LAIDLAW–DEWITT THEOREM AND THE WINDING-NUMBER PROPAGATOR

1. Statement

Theorem. Let a system with a one-component (scalar) wave function move on a connected configuration space Q with fundamental group G. Under the premises P1–P4 of section 2, its propagator from y to x in the time t is

K(x, y; t) = Σ_g χ(g) K̃(gx, y; t).   (1)

The sum runs over G, and K̃(gx, y; t) is the amplitude contributed by one homotopy class of paths. The weights obey

χ(gh) = χ(g) χ(h),   |χ(g)| = 1.   (2)

A function with these properties is a one-dimensional unitary representation of G, called a character below. Conversely, every character inserted in (1) gives a unitary time evolution.

Ring. For free motion on a ring with moment of inertia I, the characters are labelled by an angle θ, defined modulo 2π. With φ the final angle minus the initial angle, and K_free the free propagator on the unrolled line,

K_θ(φ; t) = Σ_w exp(iwθ) K_free(φ + 2πw; t),   (3)

where the winding number w runs over all integers. The same function is a sum over all integers n,

K_θ(φ; t) = (1/2π) Σ_n exp[i(n − θ/2π)φ − iE_n t/ħ],   (4)

with the energy levels

E_n = b (n − θ/2π)²,   b = ħ²/(2I).   (5)

Identical particles. For two or more identical particles with a scalar wave function and with coincident positions excluded, three-dimensional space admits two characters, which describe bosons and fermions. The plane admits an exchange phase exp(iα) with any real angle α.

2. Premises and conventions

P1 (geometry). Q is a connected manifold whose metric is defined by the kinetic energy. Its universal covering space Q̃ is simply connected, and G acts on Q̃ by deck transformations x → gx, with (gh)x = g(hx) and identity element e. These transformations preserve lengths and volumes. The points gx, for all g in G, are the lifts of a single point of Q, and each lift has a neighbourhood that contains no other. D denotes a fundamental domain, a region whose images gD cover Q̃ without overlap apart from their boundaries.

P2 (dynamics). The Hamiltonian H is the kinetic energy plus a real, time-independent potential on Q. Lifted to Q̃ it is self-adjoint and commutes with the deck transformations. Where Q has edges or removed points, this includes a choice of boundary conditions invariant under G. The kernel K̃ of exp(−iHt/ħ) on Q̃ therefore satisfies

K̃(gx, gy; t) = K̃(x, y; t),   (6)

K̃(x, y; 0) = δ(x, y),   (7)

∫ K̃(x, z; t₂) K̃(z, y; t₁) dz = K̃(x, y; t₁ + t₂),   (8)

K̃(x, y; t)* = K̃(y, x; −t).   (9)

The integral in (8) extends over Q̃, and the asterisk denotes complex conjugation.

P3 (superposition of classes). The propagator on Q is a linear combination with constant complex weights,

K(x, y; t) = Σ_g c(g) K̃(gx, y; t),   (10)

and it reduces to δ(x, y) at t = 0 when x and y lie inside D. Sums over G are taken to converge as distributions and to permit termwise integration and the termwise limit t → 0.

P4 (scalar wave function). Replacing the end point x by another lift hx of the same configuration multiplies K by a phase factor. This factor may depend on h and x, but not on the starting point y or on t. Every superposition of initial states then has the same probability density at all lifts of a configuration.

3. Proof of the theorem

Step 1: the terms of (10) are the homotopy classes. Fix a lift y of the initial configuration and a lift x of the final one. A path in Q between the two configurations has a unique lift that starts at y, and this lift ends at one of the points gx. Homotopic paths have lifts with the same end point, because a deformation with fixed ends lifts to a deformation with fixed ends. Conversely, two lifts with the same end point can be deformed into each other, since Q̃ is simply connected, and the deformation projects down to Q.

The classes of paths thus correspond one to one to the elements g. A path and its lift have the same action, so the sum over the paths of class g is the propagator on Q̃ from y to gx, which is K̃(gx, y; t).

Step 2: the class amplitudes are linearly independent. Suppose that for a fixed x, and for all y and t,

Σ_g a(g) K̃(gx, y; t) = 0.

Choose an element k and a smooth function f that equals 1 at kx and vanishes outside a neighbourhood containing no other lift of x. Multiply the sum by f(y), integrate over y and let t → 0. By (7) the result is Σ_g a(g) f(gx) = a(k). Hence a(k) = 0, and since k was arbitrary all coefficients vanish.

Step 3: the weight of the identity. At t = 0, equations (7) and (10) give K = Σ_g c(g) δ(gx, y). For x and y inside D, the point gx lies outside D unless g = e. The initial condition in P3 therefore requires c(e) = 1.

Step 4: the weights form a character. Replace x by hx in (10) and rename the summation element gh as g:

K(hx, y; t) = Σ_g c(g) K̃(ghx, y; t) = Σ_g c(gh⁻¹) K̃(gx, y; t).

By P4 this equals η K(x, y; t), where |η| = 1 and η is independent of y and t. Step 2 allows the coefficients to be compared one by one:

c(gh⁻¹) = η c(g) for every g.

Setting g = e gives η = c(h⁻¹), so η does not depend on x and |c(h⁻¹)| = 1. Inserting this value gives c(gh⁻¹) = c(g) c(h⁻¹). As h runs through G so does h⁻¹, and c satisfies both conditions (2). Writing χ for c proves (1). It also follows that χ(g⁻¹) = χ(g)*.

A wave function evolves as ψ(x, t) = ∫_D K(x, y; t) ψ(y, 0) dy. The value found for η then gives it the boundary condition

ψ(hx) = χ(h)* ψ(x).   (11)

Step 5: every character gives a composition law. Let χ be any character and define K by (1). Each term solves the Schrödinger equation in x, because H commutes with the deck transformations. The initial condition holds because χ(e) = 1, and the relabelling in step 4 shows that P4 holds. For two successive time intervals,

∫_D K(x, z; t₂) K(z, y; t₁) dz
= Σ_g Σ_h χ(g) χ(h) ∫_D K̃(gx, z; t₂) K̃(hz, y; t₁) dz.

By (6), K̃(gx, z; t₂) = K̃(hgx, hz; t₂). Put k = hg, so that χ(g) χ(h) = χ(k) by (2). The right side becomes

Σ_k χ(k) Σ_h ∫_D K̃(kx, hz; t₂) K̃(hz, y; t₁) dz.

The domains hD cover Q̃, so the sum over h and the integral over D combine into one integral over Q̃. Equation (8) then gives

∫_D K(x, z; t₂) K(z, y; t₁) dz = K(x, y; t₁ + t₂).   (12)

Step 6: the evolution is unitary. Conjugate (1), then apply (9) and (6):

K(x, y; t)* = Σ_g χ(g⁻¹) K̃(y, gx; −t) = Σ_g χ(g⁻¹) K̃(g⁻¹y, x; −t) = K(y, x; −t).

The operator U(t) with kernel K thus obeys U(t)† = U(−t). By (12), U(−t) U(t) = U(t) U(−t) = U(0) = 1. This proves the converse and completes the theorem.

4. The ring

Characters. The covering space of a circle is the real line of the unrolled angle x, counted positive counterclockwise. The deck transformations are x → x + 2πw, so G is the additive group of integers. For a closed path, w is the net number of counterclockwise turns. By (2), χ(w) is the w-th power of χ(1), a number of modulus 1. Writing χ(1) = exp(iθ) gives χ(w) = exp(iwθ), and (11) becomes

ψ(x + 2π) = exp(−iθ) ψ(x).   (13)

Winding sum. On the line the free Hamiltonian is H = −b d²/dx², with eigenfunctions exp(iκx) and energies bκ². Put φ = x − y and s = ibt/ħ. Give t a negative imaginary part, so that Re s > 0, and understand real times as the limit. The expansion in plane waves is

K_free(φ; t) = (1/2π) ∫ exp(iκφ − sκ²) dκ,   (14)

with κ running over the real line. Completing the square, −sκ² + iκφ = −s(κ − iφ/2s)² − φ²/(4s), leaves a Gaussian integral equal to √(π/s). With the principal square root,

K_free(φ; t) = exp[−φ²/(4s)] / √(4πs) = √[I/(2πiħt)] exp[iIφ²/(2ħt)].   (15)

The class w contributes K_free(φ + 2πw; t) with the weight exp(iwθ), and (1) becomes (3).

Level sum. Insert (14) in (3) and collect the factors that depend on w:

K_θ(φ; t) = (1/2π) ∫ exp(iκφ − sκ²) Σ_w exp[iw(θ + 2πκ)] dκ.

The Poisson summation formula states that Σ_w exp(2πiwu) = Σ_n δ(u − n). It applies here because, for Re s > 0, the remaining factor is smooth and decays rapidly. With u = κ + θ/2π, the delta functions select κ = n − θ/2π, and

K_θ(φ; t) = (1/2π) Σ_n exp[i(n − θ/2π)φ − s(n − θ/2π)²].

Since s = ibt/ħ, this is (4) with the levels (5). It has the spectral form Σ_n ψ_n(x) ψ_n(y)* exp(−iE_n t/ħ), with the orthonormal eigenfunctions

ψ_n(x) = exp[i(n − θ/2π)x] / √(2π),   (16)

each of which obeys (13). Raising θ by 2π relabels n and leaves the set of levels unchanged.

Gauge form. The function u(x) = exp(iθx/2π) ψ(x) is periodic by (13). Differentiation gives exp(iθx/2π)(−i d/dx)ψ = (−i d/dx − θ/2π)u, so the Hamiltonian acting on u is

H′ = b (−i d/dx − θ/2π)².

A particle of charge q on a ring that encloses the magnetic flux Φ has, by minimal coupling in SI units, the Hamiltonian (−iħ d/dx − qΦ/2π)²/(2I). Here Φ is positive along the axis about which x increases counterclockwise. The two operators coincide for θ = qΦ/ħ. A weight exp(iwθ) on the winding classes is therefore gauge equivalent to an enclosed flux with periodic wave functions.

5. Identical particles

Take N ≥ 2 identical particles in d-dimensional Euclidean space. Remove the configurations in which two positions coincide, and identify configurations that differ by a permutation. The resulting space is Q.

Three dimensions. Before the identification, any loop bounds a two-dimensional disc in the full space of 3N coordinates. A coincidence of two particles imposes three conditions, so the removed set has codimension 3. By the transversality theorem the disc can be displaced to miss that set. The space of labelled, noncoincident positions is therefore simply connected. Every permutation other than the identity moves every point of it, so this space is Q̃ and G is the permutation group S_N.

The group S_N is generated by the transpositions σ_j of the particles j and j + 1, with the defining relations

σ_j σ_(j+1) σ_j = σ_(j+1) σ_j σ_(j+1),   (17)

σ_j σ_k = σ_k σ_j for |j − k| ≥ 2,   (18)

σ_j² = e.   (19)

The values of a character are nonzero numbers and commute. Relation (18) is then satisfied identically, while (17) gives χ(σ_j)² χ(σ_(j+1)) = χ(σ_j) χ(σ_(j+1))², that is, χ(σ_j) = χ(σ_(j+1)). All generators share one value exp(iα), and (19) requires exp(2iα) = 1.

The only characters are therefore χ = 1 and χ = the sign of the permutation. By (11) the first gives symmetric wave functions (bosons) and the second antisymmetric ones (fermions).

Two dimensions. The removed set now has codimension 2, and the displacement argument does not apply. By Artin's theorem, G is the braid group, generated by counterclockwise exchanges σ_j of neighbouring particles with the defining relations (17) and (18), and without (19). As before, (17) forces a common value exp(iα). Each relation has equally many generators on its two sides, so every real α satisfies them all. A braid with ν more counterclockwise than clockwise exchanges has the weight

χ = exp(iνα).   (20)

For two particles, one exchange advances the polar angle of the relative position by π. By (11), an angular factor exp(iℓ × angle) must obey exp(iℓπ) = exp(−iα). The relative angular momentum is therefore ħℓ with ℓ = 2n − α/π. It is an even multiple of ħ for α = 0, an odd multiple for α = π, and fractional for the angles between.

6. Winding sectors in a periodic potential

Add to the ring a bounded real potential V(x) of period 2π. The theorem holds with K̃ the propagator on the line in this potential. Set t = −iħβ, where β = 1/(k_B T), T is the temperature and k_B is Boltzmann's constant. The trace of (1) over one period is the partition function at fixed θ:

Z(θ) = Σ_w z_w exp(iwθ),   z_w = ∫ K̃(x + 2πw, x; −iħβ) dx,   (21)

with x running from 0 to 2π. Fourier inversion gives

z_w = (1/2π) ∫ Z(θ) exp(−iwθ) dθ,   (22)

with θ running over one period.

By the Feynman–Kac formula, the imaginary-time kernel is the free Gaussian multiplied by an average of positive exponentials, so z_w > 0. The kernel is also symmetric in its two arguments, which together with (6) gives z_(−w) = z_w. Hence

Z(0) − Z(θ) = 2 Σ_(w≥1) z_w (1 − cos wθ) ≥ 0.   (23)

The lowest level ε(θ) is the limit of −(1/β) ln Z(θ) as β → ∞. It follows from (23) that ε(θ) ≥ ε(0) for every such potential.

Define the relative weights ρ_w = z_w/z_0. For V = 0, equation (15) with s = βb gives

z_w = √(π/βb) exp(−π²w²/βb),   ρ_w = exp(−π²w²/βb).   (24)

7. Numerical illustration: a methyl-type rotor with a threefold barrier

Model. Consider a rigid CH₃-type group that turns about a fixed axis, anchored to a semiconductor surface. Three hydrogen atoms of mass m = 1.008 amu, whose nuclei are identical spin-½ fermions, lie at an assumed distance r = 1.0 Å from the axis. With γ the angle of rotation, the spin-independent Hamiltonian is

H = −B d²/dγ² + (V₃/2)(1 − cos 3γ),   B = ħ²/(6mr²),

where the moment of inertia is 3mr² and the barrier has the assumed height V₃ = 30 meV. These inputs give B = 0.6912 meV. All the numbers below belong to this model.

Allowed characters. A turn by 2π/3 restores the set of occupied positions. The configuration space is therefore a ring with coordinate x = 3γ, on which

H = −b d²/dx² + (V₃/2)(1 − cos x),   b = 9B.

One circuit of this ring permutes the three nuclei cyclically. That permutation is even, so Fermi antisymmetry requires the total wave function to obey Ψ(x + 2π) = CΨ(x), where C permutes the three spin labels cyclically. Since C³ = 1, its eigenvalues λ are the cube roots of unity. The coefficient of each spin eigenvector is a scalar function that satisfies (13) with exp(−iθ) = λ. The allowed angles are thus θ = 0, called species A, and θ = ±2π/3, called species E.

Of the 8 product spin states, C and C² each leave two unchanged, so both operators have trace 2. The multiplicity of λ is the trace of the projector (1 + λ*C + λ*²C²)/3, namely (8 + 2λ* + 2λ*²)/3. This is 4 for θ = 0 and 2 for each of θ = ±2π/3. Complex conjugation exchanges θ and −θ and leaves H unchanged, so the two E sectors have the same levels.

The tunnel splitting is Δ = ε(2π/3) − ε(0), which is nonnegative by section 6. Without the barrier, (5) gives Δ = b/9 = B.

Levels. In the basis (16), cos x connects n with n ± 1 through the matrix element 1/2. The Hamiltonian is tridiagonal:

H(n, n) = 9B (n − θ/2π)² + V₃/2,   H(n, n ± 1) = −V₃/4.   (25)

Diagonalisation with |n| ≤ 8 gives

ε(0) = 6.4054 meV,   ε(2π/3) = 6.4186 meV,   Δ = 0.013225 meV.

Enlarging the basis to |n| ≤ 10 leaves these figures unchanged. The barrier reduces the splitting by a factor of 52.3.

Winding weights. Take T = 5 K and form Z(θ) from the three lowest eigenvalues of (25). Evaluate (22) as an average over the eight angles θ = jπ/4, with j = 0, …, 7. By (21), this average returns z_w plus the terms whose winding numbers differ from w by multiples of 8. The resulting estimates are listed beside the barrier-free weights (24).

|w|     ρ_w without barrier     ρ_w with barrier
1       0.505                   0.0102
2       0.0649                   3.85 × 10⁻⁵
3       0.00213                   6.56 × 10⁻⁸

The barrier lowers the weight of each of these classes relative to that of the paths with no net turn.

Splitting from the winding sum. At this temperature the second level of either species has a Boltzmann weight, relative to the lowest, of at most 1.5 × 10⁻¹². Retaining the lowest level of each species gives Δ = k_B T ln[Z(0)/Z(2π/3)]. In (21) the classes ±w together carry the factor 2 cos wθ. For w = 1 and w = 2 this factor is 2 at θ = 0 and −1 at θ = 2π/3. Truncation at |w| ≤ 2 therefore gives

Δ ≈ k_B T ln[(1 + 2ρ₁ + 2ρ₂)/(1 − ρ₁ − ρ₂)].   (26)

With ρ₂ omitted, (26) yields 0.013176 meV, which differs from the diagonalisation by 0.37 percent. With ρ₂ included it yields 0.013225 meV, in agreement with the directly computed 0.013225 meV. The angle 2π/3 is not among the eight used to find the weights. One set of class amplitudes, combined with the characters 1 and exp(±2πiw/3), thus reproduces the A–E splitting of the model rotor.

The truncated winding sum (26) can be evaluated at other temperatures as well, and the plot compares it, with and without ρ₂, with the directly computed Δ at the fixed barrier V₃ = 30 meV. On cooling, paths with two net turns gain weight, so the estimate without ρ₂ falls below Δ while the one with ρ₂ stays close to it. At the highest temperatures both estimates fall away together, because the lowest level of each species no longer suffices to represent Z(θ).

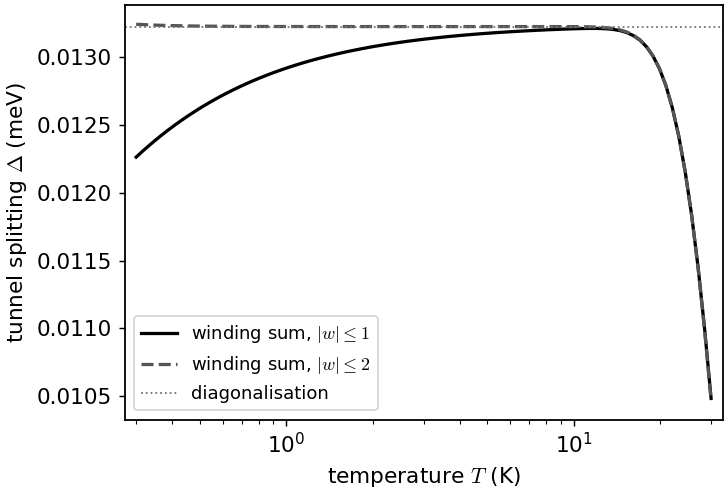

